\section*{Coupled surface plasmon modes of a thin film}

A metal film has two faces, and each face can carry an oscillating surface charge. The field of each charge reaches the other face, so the two oscillations couple and split into two branches. This tutorial derives both branches and identifies the charge pattern that belongs to each.

\section*{1. Premises and conventions}

The film fills $-d/2<z<d/2$ and extends without limit along $x$ and $y$. Vacuum lies on both sides. The following premises are used.

\begin{enumerate}
\item The film has a local, uniform relative permittivity $\varepsilon(\omega)$ up to two sharp, flat faces.
\item The electric field is non-retarded: $\nabla\times\mathbf E=0$, so that $\mathbf E=-\nabla\Phi$.
\item No external charge is present. A mode is a field that sustains itself.
\item For the frequencies, the metal is an undamped Drude metal: free electrons of density $n$, charge $-e$ and mass $m$, on a rigid positive background that does not polarise.
\end{enumerate}

SI units are used. Because the film is uniform along its plane, each mode can be given one in-plane wave vector of magnitude $Q>0$, taken along $x$:
\begin{equation}
\Phi(x,z,t)=\phi(z)\,e^{i(Qx-\omega t)} .
\label{eq:ansatz}
\end{equation}
Physical fields are the real parts.

Premise 2 can be expressed as a condition on $Q$. With retardation, a divergence-free field in a uniform region varies along $z$ with a constant $\kappa$ given by $\kappa^2=Q^2-\varepsilon\omega^2/c^2$. In vacuum this is $Q^2-\omega^2/c^2$. In the Drude metal, whose permittivity $\varepsilon=1-\omega_p^2/\omega^2$ is derived in Section 4, it is $Q^2+(\omega_p^2-\omega^2)/c^2$. For $0<\omega<\omega_p$ both values differ from $Q^2$ by less than $\omega_p^2/c^2$. The non-retarded limit is therefore $Q\gg\omega_p/c$, in which $\kappa\to Q$ on both sides of each face.

\section*{2. Potential and boundary conditions}

Without external charge, $\nabla\cdot(\varepsilon\nabla\Phi)=0$. Inside a uniform region with $\varepsilon\neq0$ this reduces to Laplace's equation, and Eq.~(\ref{eq:ansatz}) turns it into
\begin{equation}
\frac{d^2\phi}{dz^2}=Q^2\phi .
\label{eq:laplace}
\end{equation}
The solutions are $e^{\pm Qz}$. Outside the film, the one that decays away from the film is kept. Inside, both are allowed, and they are combined into $\cosh Qz$ and $\sinh Qz$.

At each face two quantities are continuous: $\phi$, and the normal displacement, which is proportional to $\varepsilon\,d\phi/dz$.

The structure is unchanged by the reflection $z\to-z$. The even and odd parts of any solution therefore satisfy the equations separately, and the two cases can be treated one at a time. Here "even" and "odd" refer to the potential. If the conditions hold at $z=d/2$, symmetry makes them hold at $z=-d/2$.

\section*{3. The two mode conditions}

\textbf{Even potential.} Continuity of $\phi$ fixes the outside amplitude:
\begin{equation}
\phi=A\cosh Qz\quad(|z|<d/2),\qquad
\phi=A\cosh\frac{Qd}{2}\,e^{-Q(|z|-d/2)}\quad(|z|>d/2).
\label{eq:even}
\end{equation}
Continuity of $\varepsilon\,d\phi/dz$ at $z=d/2$ requires
\begin{equation}
\varepsilon QA\sinh\frac{Qd}{2}=-QA\cosh\frac{Qd}{2}
\quad\Longrightarrow\quad
\varepsilon=-\coth\frac{Qd}{2}.
\label{eq:epseven}
\end{equation}

\textbf{Odd potential.} In the same way,
\begin{equation}
\phi=A\sinh Qz\quad(|z|<d/2),\qquad
\phi=\pm A\sinh\frac{Qd}{2}\,e^{-Q(|z|-d/2)}\quad(|z|>d/2),
\label{eq:odd}
\end{equation}
with the upper sign for $z>0$ and the lower sign for $z<0$. The displacement condition at $z=d/2$ is
\begin{equation}
\varepsilon QA\cosh\frac{Qd}{2}=-QA\sinh\frac{Qd}{2}
\quad\Longrightarrow\quad
\varepsilon=-\tanh\frac{Qd}{2}.
\label{eq:epsodd}
\end{equation}

Both conditions can be put into one form. Write $a=Qd/2$. For the even case,
\begin{equation}
\frac{\varepsilon-1}{\varepsilon+1}
=\frac{-\coth a-1}{-\coth a+1}
=\frac{\cosh a+\sinh a}{\cosh a-\sinh a}
=\frac{e^{a}}{e^{-a}}=e^{Qd}.
\end{equation}
For the odd case,
\begin{equation}
\frac{\varepsilon-1}{\varepsilon+1}
=\frac{-\tanh a-1}{-\tanh a+1}
=-\frac{\cosh a+\sinh a}{\cosh a-\sinh a}=-e^{Qd}.
\end{equation}
Together,
\begin{equation}
\frac{\varepsilon(\omega)-1}{\varepsilon(\omega)+1}=\pm e^{Qd},
\qquad +:\ \mathrm{even\ potential},\quad -:\ \mathrm{odd\ potential}.
\label{eq:modes}
\end{equation}
This result uses premises 1 to 3 and does not depend on the Drude model.

\section*{4. Frequencies of a Drude film}

The equation of motion $m\,d\mathbf v/dt=-e\mathbf E$ and the current density $\mathbf J=-ne\mathbf v$ give
\begin{equation}
\frac{\partial\mathbf J}{\partial t}=\varepsilon_0\omega_p^2\,\mathbf E,
\qquad \omega_p^2=\frac{ne^2}{\varepsilon_0 m}.
\label{eq:current}
\end{equation}
The polarisation obeys $\mathbf J=\partial\mathbf P/\partial t$. With the time factor $e^{-i\omega t}$ this means $-\omega^2\mathbf P=\varepsilon_0\omega_p^2\mathbf E$, and hence
\begin{equation}
\varepsilon(\omega)=1+\frac{P}{\varepsilon_0E}=1-\frac{\omega_p^2}{\omega^2}.
\label{eq:drude}
\end{equation}
Inserting this into the left side of Eq.~(\ref{eq:modes}) and multiplying numerator and denominator by $\omega^2$ gives
\begin{equation}
\frac{-\omega_p^2}{2\omega^2-\omega_p^2}=\pm e^{Qd}
\quad\Longrightarrow\quad
2\omega^2-\omega_p^2=\mp\,\omega_p^2e^{-Qd}.
\end{equation}
The sign reverses in this step: the plus sign of Eq.~(\ref{eq:modes}) leads to the lower frequency. Naming the branches by their frequency,
\begin{equation}
\omega_-=\omega_p\sqrt{\frac{1-e^{-Qd}}{2}}\quad(\mathrm{even}),
\qquad
\omega_+=\omega_p\sqrt{\frac{1+e^{-Qd}}{2}}\quad(\mathrm{odd}).
\label{eq:branches}
\end{equation}

\section*{5. Charge on the two faces}

By Gauss's law, the total surface charge density $\sigma$ equals $\varepsilon_0$ times the jump of the outward normal field, outside minus inside. For the even mode at the top face, the outside field is $E_z=QA\cosh a$ and the inside field is $E_z=-QA\sinh a$, so
\begin{equation}
\sigma_{t}=\varepsilon_0QA(\cosh a+\sinh a)=\varepsilon_0QA\,e^{Qd/2}.
\end{equation}
Reflection leaves an even potential unchanged, so the bottom face carries $\sigma_b=\sigma_t$. For the odd mode, the outside field at the top is $QA\sinh a$ and the inside field is $-QA\cosh a$. This gives the same $\sigma_t$, while reflection reverses the potential and yields $\sigma_b=-\sigma_t$.

The lower branch thus has equal charge signs on points of the two faces that lie opposite each other, and the upper branch has opposite signs. Along $x$, the charge of either mode alternates with period $2\pi/Q$.

\section*{6. The same result from two coupled charge sheets}

A second route shows why equal charges oscillate more slowly. Inside the film $\nabla\cdot\mathbf E=0$, so Eq.~(\ref{eq:current}) gives an oscillating current with $\nabla\cdot\mathbf J=0$, and charge collects at the faces alone. There, charge conservation gives $\partial\sigma/\partial t=J_n$, where $n$ denotes the outward normal component just inside the face. Differentiating once more,
\begin{equation}
\frac{\partial^2\sigma}{\partial t^2}=\varepsilon_0\omega_p^2E_n .
\label{eq:sheet}
\end{equation}

A sheet of charge $\sigma e^{iQx}$ at $z=0$ has the potential $\sigma e^{iQx}e^{-Q|z|}/(2\varepsilon_0Q)$. This function solves Eq.~(\ref{eq:laplace}) off the sheet, decays on both sides, and gives the required field jump $\sigma/\varepsilon_0$. Just inside the top face, the top sheet contributes $-\sigma_t/(2\varepsilon_0)$ to $E_n$, and the bottom sheet contributes $+\sigma_be^{-Qd}/(2\varepsilon_0)$. The bottom face follows by exchanging the labels:
\begin{equation}
\frac{\partial^2}{\partial t^2}
\left(\begin{array}{c}\sigma_t\\ \sigma_b\end{array}\right)
=-\frac{\omega_p^2}{2}
\left(\begin{array}{cc}1&-e^{-Qd}\\-e^{-Qd}&1\end{array}\right)
\left(\begin{array}{c}\sigma_t\\ \sigma_b\end{array}\right).
\label{eq:matrix}
\end{equation}
The vector $(1,1)$ gives $\omega^2=\omega_p^2(1-e^{-Qd})/2$, and $(1,-1)$ gives $\omega^2=\omega_p^2(1+e^{-Qd})/2$, in agreement with Eq.~(\ref{eq:branches}). For equal charges, the field of the far face opposes the restoring field of the near face and lowers the frequency. For opposite charges the two fields add, and the frequency rises.

\section*{7. Limits and a relation for the thickness}

\textbf{Thick film, $Qd\to\infty$.} The coupling $e^{-Qd}$ vanishes, and both branches tend to $\omega_p/\sqrt2$, the frequency of a single face.

The lower branch climbs and the upper branch falls towards this common value as $Qd$ grows. The plot shows both frequencies of Eq.~(\ref{eq:branches}) in units of $\omega_p$ against $Qd$; in these units no other parameter enters.

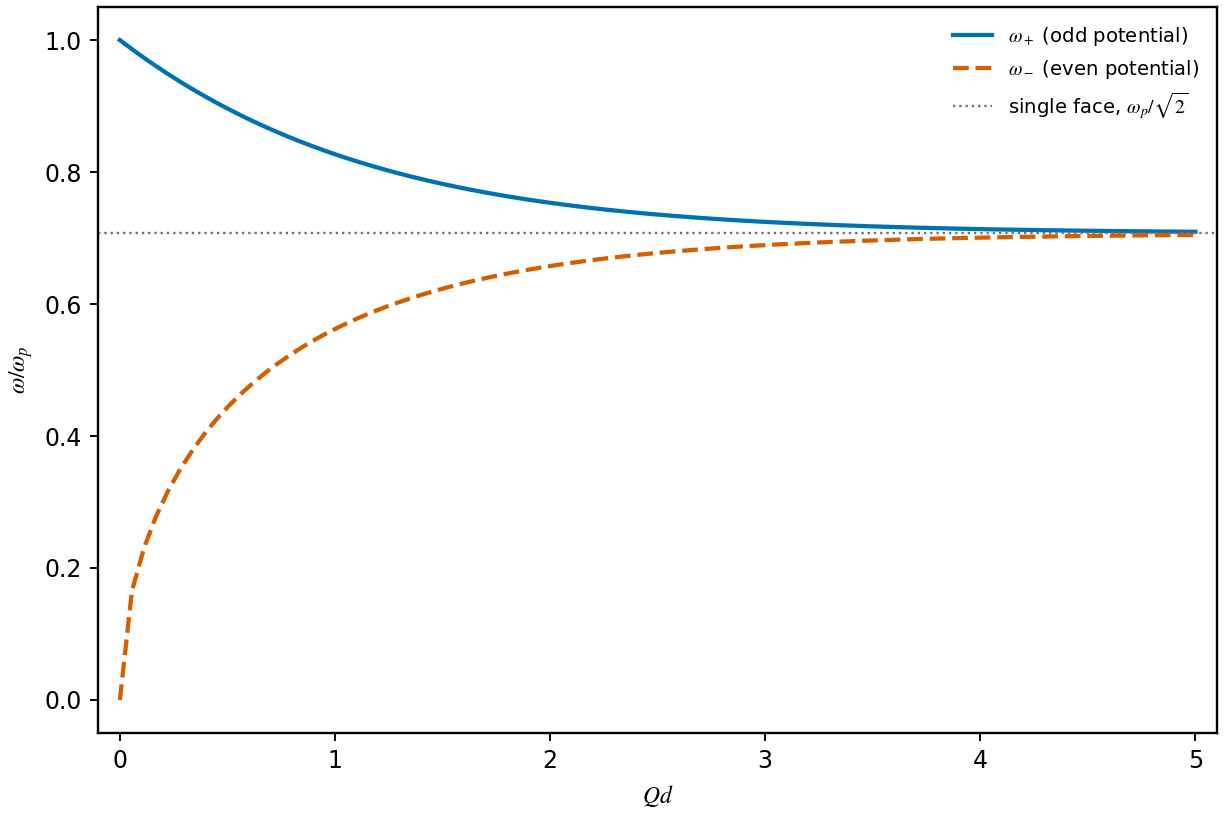

\textbf{Thin film, $Qd\ll1$.} The expansion $1-e^{-Qd}=Qd-(Qd)^2/2+\dots$ gives
\begin{equation}
\omega_-^2=\omega_p^2\,\frac{Qd}{2}\left(1-\frac{Qd}{2}+\dots\right)
\quad\Longrightarrow\quad
\omega_-\simeq\omega_p\sqrt{\frac{Qd}{2}},
\label{eq:thin}
\end{equation}
while $\omega_+\to\omega_p$. Combined with the non-retarded condition, this limit requires $\omega_p/c\ll Q\ll1/d$, and hence $d\ll c/\omega_p$. With the areal electron density $N_s=nd$, the leading term reads $\omega_-^2\simeq N_se^2Q/(2\varepsilon_0m)$. In this limit the film thickness enters the lower branch through $N_s$ alone.

\textbf{Two energies at one $Q$.} Adding and subtracting the squares of Eq.~(\ref{eq:branches}) gives
\begin{equation}
\omega_+^2+\omega_-^2=\omega_p^2,
\qquad
\omega_+^2-\omega_-^2=\omega_p^2e^{-Qd}.
\end{equation}
Dividing the second relation by the first and taking the logarithm,
\begin{equation}
d=\frac{1}{Q}\ln\frac{\omega_+^2+\omega_-^2}{\omega_+^2-\omega_-^2}.
\label{eq:thickness}
\end{equation}
Within the stated premises, both mode energies at a known $Q$ determine the plasma frequency and the film thickness.

\section*{8. Numerical illustration: a free-standing aluminium film}

Consider a free-standing aluminium film of thickness $d=$ 5 nm, represented by the Drude slab above with an assumed plasmon energy $\hbar\omega_p=$ 15 eV. The energies obtained are those of this model. A probing electron transfers in-plane momentum $\hbar Q$ with $Q=$ 0.4 nm$^{-1}$. Since energy and in-plane momentum are conserved, exciting one quantum of a mode costs the electron $\hbar\omega_-$ or $\hbar\omega_+$ at this $Q$.

First, the non-retarded premise: $(\omega_p/cQ)^2=$ 0.036. By the bound in Section 1, $\kappa^2$ differs from $Q^2$ by less than this fraction, both in the film and in vacuum.

Next, the coupling: $Qd=$ 2.00 and $e^{-Qd}=$ 0.135. Equation~(\ref{eq:branches}) then gives
\begin{equation}
\hbar\omega_-=9.86\ \mathrm{eV},
\qquad
\hbar\omega_+=11.3\ \mathrm{eV}.
\end{equation}
The uncoupled value $\hbar\omega_p/\sqrt2=$ 10.6 eV lies between them, and the splitting is 1.44 eV. The lower energy belongs to equal charges on opposite points of the two faces, and the higher energy to opposite charges.